Question: Where is the recoil when the current decays in a toroidal coil with a charge at its centre?

A point charge q sits at rest at the centre of an electrically neutral toroidal coil that carries a steady current. The magnetic field is confined to the inside of the windings, where it crosses the Coulomb field of the charge. The field therefore has momentum, although the coil and the charge are both at rest.

Now the current decays, and the induced electric field pushes the charge along the axis. I can find no Lorentz force on the coil in return. The coil is neutral, so the Coulomb field exerts none, and a charge at rest makes no magnetic field, so the dipole force ∇(μ·B) vanishes for every turn. Does the centre of energy of this isolated system start to move by itself? If not, what is the equation of motion of a magnetic dipole, and how large is the recoil?

Answer

The coil recoils even though the Lorentz force on it vanishes. The Lorentz force gives the rate of change of momentum, and the momentum of a current loop in an electric field is not its mass M times the velocity V of its centre of energy. A small loop of magnetic moment μ carries the additional "hidden" momentum μ×E/c², so that

M dV/dt = ∇(μ·B) − (1/c²) d(μ×E)/dt.

I derive this from the local conservation of energy and momentum, show that the hidden momentum cancels the field momentum you found, and then apply it to your coil.

1. Premises and conventions

The units are SI, with c² = 1/(ε₀μ₀), and all quantities refer to one inertial frame. Indices i, j, k, l, n label Cartesian components, repeated indices are summed, ∂ᵢ means ∂/∂xᵢ, and εᵢⱼₖ is the Levi-Civita symbol. Volume integrals run over all space.

"The body" means the loop or coil with everything that belongs to it: the charge carriers, the frame that guides them, any heat generated in it, and its own electromagnetic field E_own, B_own. The symbols E and B without a label denote the external field, produced by sources other than the body.

(P1) Matter and field have symmetric energy-momentum tensors whose sum is locally conserved. The symmetry means that the energy flux is c² times the momentum density. The body exchanges energy and momentum with its surroundings through the external field and in no other way.

(P2) The current density J of the body is confined to a bounded region. The charge density ρ of the body at rest vanishes everywhere, with or without the external field: the carriers are compensated by charges fixed to an insulating frame, and the body does not screen the field. The continuity equation then gives ∇·J = 0, even when J depends on time.

(P3) Without the external field the body is at rest, with a current J(x, t) set by its internal workings. We work to first order in the external field. The velocity of the body is then of first order. So are the changes in ρ and J caused by its motion, and these drop out of any term that already contains a factor E or B.

(P4) The current changes over a time T much longer than L/c, where L is the size of the body. Its own field is taken to be quasi-static and radiation is dropped. The energy and momentum of the body are taken to be localised well enough that the integrals below converge and surface terms at infinity vanish.

(P5) Where the body is called a small loop or a dipole, the external field varies little across it, and its multipole expansion is cut off after the first moments of J. Results stated for a body of any size do not use this premise.

Let u be the energy density of the body, rest energy included, g its momentum density and σᵢⱼ its momentum flux. Per unit volume, the matter receives the power J·(E + E_own) and, since ρ = 0, the force J×(B + B_own). By Poynting's theorem and its counterpart for momentum, the body's own field loses energy at the rate J·E_own and momentum at the rate J×B_own. These terms cancel when matter and own field are added, which leaves

∂u/∂t + c² ∇·g = J·E,   (1)

∂gᵢ/∂t + ∂ⱼσᵢⱼ = (J×B)ᵢ.   (2)

The factor c² in (1) is where (P1) enters. The cross terms between the own field and the external field are not counted as part of the body; their momentum is calculated in section 5.

2. The moments of the current

Let r = x − X be the position measured from a point X, which will be the centre of energy. For any smooth function f, the condition ∇·J = 0 gives J·∇f = ∇·(fJ). Since J vanishes outside a bounded region, Gauss's theorem yields

∫ J·∇f d³x = 0.   (3)

The choice f = rᵢ gives

∫ Jᵢ d³x = 0.   (4)

The choice f = rᵢrⱼ gives ∫ (rᵢJⱼ + rⱼJᵢ) d³x = 0. The array of first moments is therefore antisymmetric, and an antisymmetric array in three dimensions can be written in terms of a vector:

∫ rᵢJⱼ d³x = εᵢⱼₖ μₖ.   (5)

To identify this vector, contract both sides with εᵢⱼₙ and use εᵢⱼₙεᵢⱼₖ = 2δₙₖ. The result is

μ = ½ ∫ r×J d³x,   (6)

which is the magnetic moment. By (4) it does not depend on the choice of X. For a thin plane loop with current I and area S it has magnitude IS and points along the normal given by the right-hand rule.

3. Momentum is not mass times velocity

Define the energy, mass, centre of energy, velocity and momentum of the body by

U = ∫ u d³x,   M = U/c²,   X = (1/U) ∫ x u d³x,   V = dX/dt,   P = ∫ g d³x.

Integrating (1) over all space removes the divergence, by (P4), and gives

dU/dt = ∫ J·E d³x.   (7)

Next multiply (1) by xᵢ and integrate. An integration by parts gives ∫ xᵢ ∇·g d³x = −Pᵢ, so

d(UX)/dt − c²P = ∫ x (J·E) d³x.

The first term equals UV + X dU/dt. Insert (7) and move X dU/dt to the right-hand side, where it turns x into x − X = r. After division by c² we have, for a body of any size,

P = MV + p_h,   with   p_h = −(1/c²) ∫ r (J·E) d³x.   (8)

The vector p_h is the hidden momentum: the momentum that the body has when its centre of energy is at rest.

Equation (1) shows why it is there. The external field feeds energy into the body where J·E is positive and takes energy out where J·E is negative. If the distribution of energy is to stay unchanged, energy has to flow inside the body from the first region to the second. By (P1), that flow of energy is momentum.

For a small loop, (P5) lets us replace E in (8) by its value at X, because the factor r already makes the integral a first moment of J. With (5), component i of p_h is

−(1/c²) Eⱼ ∫ rᵢJⱼ d³x = −(1/c²) εᵢⱼₖ Eⱼ μₖ = −(E×μ)ᵢ/c².

Reversing the order of the vector product gives

p_h = μ×E/c².   (9)

A second form holds for a body of any size when the external field is electrostatic, E = −∇Φ. Put f = rᵢΦ in (3). This gives ∫ (ΦJᵢ + rᵢ J·∇Φ) d³x = 0, that is, ∫ rᵢ (J·E) d³x = ∫ ΦJᵢ d³x. Hence

p_h = −(1/c²) ∫ Φ J d³x.   (10)

By (4), adding a constant to Φ leaves this unchanged. For a uniform field, Φ = −E·r, and (5) turns (10) back into (9).

In a stationary loop V = 0, so P = p_h. Such a loop has no charge density and a constant current, so E_own = 0 and its own field has no momentum. The hidden momentum then belongs to the matter: it is mechanical momentum.

4. The same result from the moving carriers

Equation (10) can be checked by adding up the momenta of the particles in a definite model. Let carriers of charge Q > 0 and rest mass m₀ slide without friction through a thin closed tube at rest, forming a steady current I. Fixed charges on the tube compensate them at every point. A carrier has speed βc, which varies along the tube, and γ = 1/√(1 − β²).

Neither the wall nor a magnetic field does work on a carrier, so its energy

W = γm₀c² + QΦ

is constant along the path. Let dℓ be a line element directed along the current. In a steady flow I/Q carriers pass each cross-section per unit time, and each spends the time |dℓ|/(βc) in the element. The element therefore holds (I/Q)|dℓ|/(βc) carriers, each with momentum γm₀βc along dℓ. The speed cancels in the product, and the total momentum is

P = (I/Q) ∮ γm₀ dℓ = (I/(Qc²)) ∮ (W − QΦ) dℓ.

The integral of dℓ round a closed path vanishes, so the term with W drops out:

P = −(I/c²) ∮ Φ dℓ.   (11)

The tube is at rest and transports no energy, so it adds no momentum. Equation (11) is (10) with J d³x replaced by I dℓ.

The calculation also shows that the effect is relativistic. With γ replaced by 1, the momentum would be (Im₀/Q) ∮ dℓ = 0, because the carriers are sparser where they are faster in just the proportion that keeps the current uniform. The factor γ spoils this balance in favour of the side of the loop where the potential is lower and the carriers are faster.

5. The field momentum cancels it

Let the external field be electrostatic and produced by charges at rest in a bounded region, and let the current be steady. The field momentum is then the cross term

P_em = ε₀ ∫ E×B_own d³x.

With E = −∇Φ, the product rule for the curl gives

E×B_own = −∇×(ΦB_own) + Φ ∇×B_own.

The first term integrates to a surface term. At a large distance d, Φ falls at least as fast as 1/d and B_own at least as fast as 1/d³, while the area of the surface grows as d², so this term vanishes. A small sphere of radius d around a point charge contributes nothing in the limit either, since there Φ grows as 1/d while the area shrinks as d². In the second term Ampère's law gives ∇×B_own = μ₀J. With ε₀μ₀ = 1/c² and (10) we find

P_em = (1/c²) ∫ Φ J d³x = −p_h.   (12)

For a small loop this is P_em = −μ×E/c². The stationary system as a whole has zero momentum, in agreement with its centre of energy being at rest.

If the source is a point charge q at the position x_q, then Φ = q/(4πε₀|x − x_q|), and (12) becomes

P_em = qA(x_q),   with   A(x_q) = (μ₀/4π) ∫ J(x)/|x − x_q| d³x.   (13)

Here A is the vector potential of the body in the Coulomb gauge. Under (P4), equations (12) and (13) hold at each instant for a slowly changing current, provided the external charges lie much closer to the body than cT, so that the body's own field is quasi-static where they sit.

The absence of screening in (P2) decides where p_h resides. Suppose instead that the body acquires induced charges whose potential Φ_ind makes Φ + Φ_ind constant wherever current flows. By (4), ∫ (Φ + Φ_ind) J d³x = 0. The argument that led to (12), applied to E_own and B_own, then gives the own field the momentum (1/c²) ∫ Φ_ind J d³x = p_h, which leaves none for the matter. The induced charges are of first order in the external field, so they do not change the right-hand side of (1) to that order. For a steady current, equation (8) thus holds for a screening body too, with p_h stored in its own field.

6. The equation of motion

Integrating (2) over all space gives the rate of change of the whole momentum of the body:

dP/dt = ∫ J×B d³x.

Differentiating (8) gives dP/dt = M dV/dt + V dM/dt + dp_h/dt. By (7), dM/dt is of first order in the external field, and by (P3) so is V. Their product is of second order and is dropped. For a body of any size, therefore,

M dV/dt = ∫ J×B d³x − dp_h/dt.   (14)

For a small loop, expand the magnetic field about X as Bₖ(x) = Bₖ(X) + rₗ ∂ₗBₖ. The constant term gives no force, by (4). With (5), the linear term gives

∫ (J×B)ᵢ d³x = εᵢⱼₖ (∂ₗBₖ) ∫ rₗJⱼ d³x = εᵢⱼₖ εₗⱼₙ μₙ ∂ₗBₖ.

The contraction of the two symbols is εᵢⱼₖεₗⱼₙ = δᵢₗδₖₙ − δᵢₙδₖₗ, so the right-hand side equals μₖ ∂ᵢBₖ − μᵢ ∇·B. Since ∇·B = 0,

∫ J×B d³x = ∇(μ·B),   (15)

where the gradient acts on B with μ held fixed. Inserting (9) and (15) in (14) gives the result:

M dV/dt = ∇(μ·B) − (1/c²) d(μ×E)/dt.   (16)

It holds under (P1) to (P5): for a small, neutral, slowly changing loop, to first order in the external field, with the fields evaluated at its centre of energy. The first term is the rate at which the loop receives momentum from outside. The second is the rate at which hidden momentum is converted into motion of the centre of energy.

Maxwell's equations give (16) another form. For fixed μ we have the identity

∇(μ·B) = (μ·∇)B + μ×(∇×B),

and the external field obeys ∇×B = μ₀J_ext + (1/c²) ∂E/∂t, where J_ext is the current density of the external sources. To first order, the rate of change of E at the moving point X is ∂E/∂t, so

d(μ×E)/dt = (dμ/dt)×E + μ×∂E/∂t.

The two terms containing ∂E/∂t cancel in (16), leaving

M dV/dt = (μ·∇)B + μ₀ μ×J_ext − (1/c²) (dμ/dt)×E.   (17)

A loop of constant moment, at a place free of external currents, thus accelerates according to (μ·∇)B. A loop in a static electric field accelerates even when B = 0, provided dμ/dt has a component perpendicular to E. This is the case in your question, where the decaying moment of each turn is perpendicular to the Coulomb field.

7. The toroidal coil

Use right-handed cylindrical coordinates (s, θ, z), with unit vectors e_s, e_θ, e_z, and put the charge q at the origin. The coil has a rectangular cross-section, a ≤ s ≤ b and −h/2 ≤ z ≤ h/2. It consists of N closed turns, each in a plane containing the z axis, spread evenly enough to be treated as a current sheet. The current I runs in the +z direction on the inner wall, outward along the top, in the −z direction on the outer wall and inward along the bottom. Ampère's law then gives

B_own = μ₀NI/(2πs) e_θ

inside the windings and zero outside. The current decays through friction within the coil, and the heat stays in the coil, so that (P1) is satisfied.

First order in the external field now means first order in q. The velocity that the charge acquires is itself proportional to q. Its magnetic field, and the change of its electric field due to its displacement, are therefore of second order and are dropped.

The hidden momentum follows from (10), with Φ = q/(4πε₀√(s² + z²)). The top and bottom of a turn lie at equal potentials and carry opposite currents, so they cancel. The inner and outer walls give

∮ Φ dℓ = (q/(4πε₀)) e_z ∫ [1/√(a² + z²) − 1/√(b² + z²)] dz,

with z running from −h/2 to h/2. The integral equals 2G, where

G = arsinh(h/(2a)) − arsinh(h/(2b)).   (18)

Since a < b, G is positive. Multiplying by −NI/c² gives

p_h = −K I e_z,   with   K = μ₀qNG/(2π).   (19)

The field momentum can be found independently from its definition. The radial part of E×B_own cancels round the axis. The axial part is E_s times the magnitude of B_own, with E_s = qs/(4πε₀(s² + z²)^(3/2)). With the volume element 2πs ds dz,

P_em = (μ₀qNI/(4π)) e_z ∫∫ s/(s² + z²)^(3/2) ds dz.

The integral over s from a to b gives 1/√(a² + z²) − 1/√(b² + z²), and the integral over z again gives 2G. So

P_em = +K I e_z,   (20)

which confirms (12). By (13), the vector potential at the centre satisfies qA(0) = K I e_z.

The dipole formula (9) gives the same answer for a thin coil. Let R = (a + b)/2 be the mean radius and S = (b − a)h the area of a turn, with b − a and h both much smaller than R. Each turn is then a small loop of moment IS e_θ in the field q e_s/(4πε₀R²). Since e_θ×e_s = −e_z, all turns contribute in the same direction, although their moments add up to zero:

p_h ≈ −(μ₀qNIS/(4πR²)) e_z.   (21)

In the same limit (18) gives G ≈ h/(2a) − h/(2b) ≈ S/(2R²), which turns (19) into (21).

Now let the current fall from I₀ to zero, with the charge and the coil both free and initially at rest. The coil has no charge density, so its scalar potential vanishes and the induced field is −∂A/∂t. The charge, of mass m and velocity v, obeys

m dv/dt = −q ∂A(0)/∂t = −K (dI/dt) e_z.

For the coil B = 0, so (14) and (19) give

M dV/dt = −dp_h/dt = +K (dI/dt) e_z.

The two right-hand sides are equal and opposite at every instant. Integrating from the initial state,

mv = K (I₀ − I) e_z,   MV = −K (I₀ − I) e_z.   (22)

The z components of all the momenta in the system are therefore:

field: +K I
charge: +K (I₀ − I)
coil, hidden part: −K I
coil, motion of the centre of energy: −K (I₀ − I)

They add up to zero throughout. The first two have the constant sum +KI₀, so the field hands its momentum to the charge. The last two have the constant sum −KI₀, so the momentum of the coil does not change, as you concluded from the vanishing Lorentz force. The coil has this momentum from the start, and the decay converts it from hidden momentum into motion.

Because mv + MV = 0, the mass-weighted mean of the two positions stays fixed. Before and after the decay E_own = 0, and to first order the charge has no magnetic field, so the cross terms of the field hold no energy. That mean is then the centre of energy of the whole system, and it has not moved.

The same set-up tests the relative sign of the two terms in (16). Keep the current in a thin coil constant, and let the charge travel along the axis with a given constant velocity w e_z. Its fields obey B = w e_z×E/c², so B_θ = wE_s/c², and E_s depends on z and t through z − wt. For a turn of moment IS e_θ we have (μ×E)_z = −IS E_s, and the axial component of the right-hand side of (16) is

IS ∂B_θ/∂z + (IS/c²) ∂E_s/∂t = (IS/c²) (w ∂E_s/∂z + ∂E_s/∂t) = 0.

The radial components cancel round the ring, so the coil does not accelerate. Neither does the charge, which moves where the coil has no field. With ∇(μ·B) alone, the coil would be accelerated while the charge was not.

8. Numerical illustration

Take a model system obeying (P1) to (P4), with the following assumed values. The coil has inner radius a = 4 cm, outer radius b = 6 cm, height h = 2 cm, N = 1000 turns and mass M = 0.1 kg. The particle has charge q = 1 nC and mass m = 1 mg. The current starts at I₀ = 10 A and is assumed to fall to zero in a time T = 1 ms according to

I(t) = (I₀/2) [1 + cos(πt/T)],   0 ≤ t ≤ T.

Equation (18) gives G = 0.0816, and the vector potential at the centre is initially 1.63 × 10⁻⁴ V s/m along +z. By (19) and (20), the field momentum along +z and the hidden momentum along −z both start with the magnitude

p₀ = KI₀ = 1.63 × 10⁻¹³ kg m/s.

For comparison, each turn has the moment I₀S = 0.00400 A m², and the Coulomb field at the mean radius is 3600 V/m. The sum of dipoles (21) then gives 1.60 × 10⁻¹³ kg m/s, which lies 1.9 percent below the value for the full cross-section.

During the decay the force on the charge is −K dI/dt = (πp₀/(2T)) sin(πt/T). It peaks at t = T/2 with the value 2.56 × 10⁻¹⁰ N, and M dV/dt for the coil is equal and opposite to it.

The z component of each of the four momenta is plotted against time for this decay, with I₀ = 10 A and T = 1 ms. Above zero the field hands its momentum p₀ = 1.63 × 10⁻¹³ kg m/s to the charge, while below zero the hidden momentum of the coil is converted into the recoil MV. The four curves add up to zero at every instant.

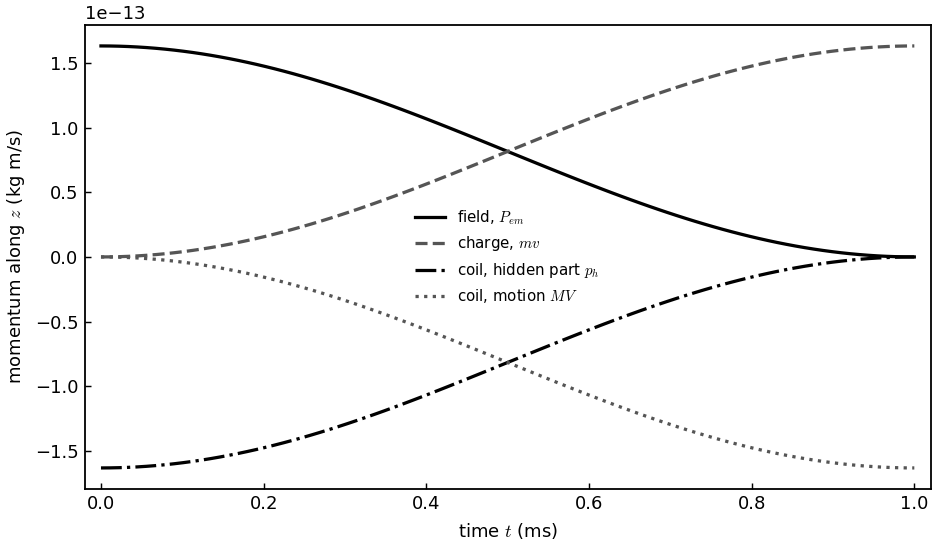

By (22), each velocity averaged over the decay is half its final value, so the charge and the coil move apart by δ = (p₀T/2)(1/m + 1/M) = 8.16 × 10⁻¹¹ m in that time. The ratios that (P3) and (P4) require to be small are δ/a = 2.0 × 10⁻⁹ and b/(cT) = 2.0 × 10⁻⁷.

When the current has died away, the field momentum and the hidden momentum are both zero. The charge moves along +z at p₀/m = 1.63 × 10⁻⁷ m/s, and the coil recoils along −z at p₀/M = 1.63 × 10⁻¹² m/s.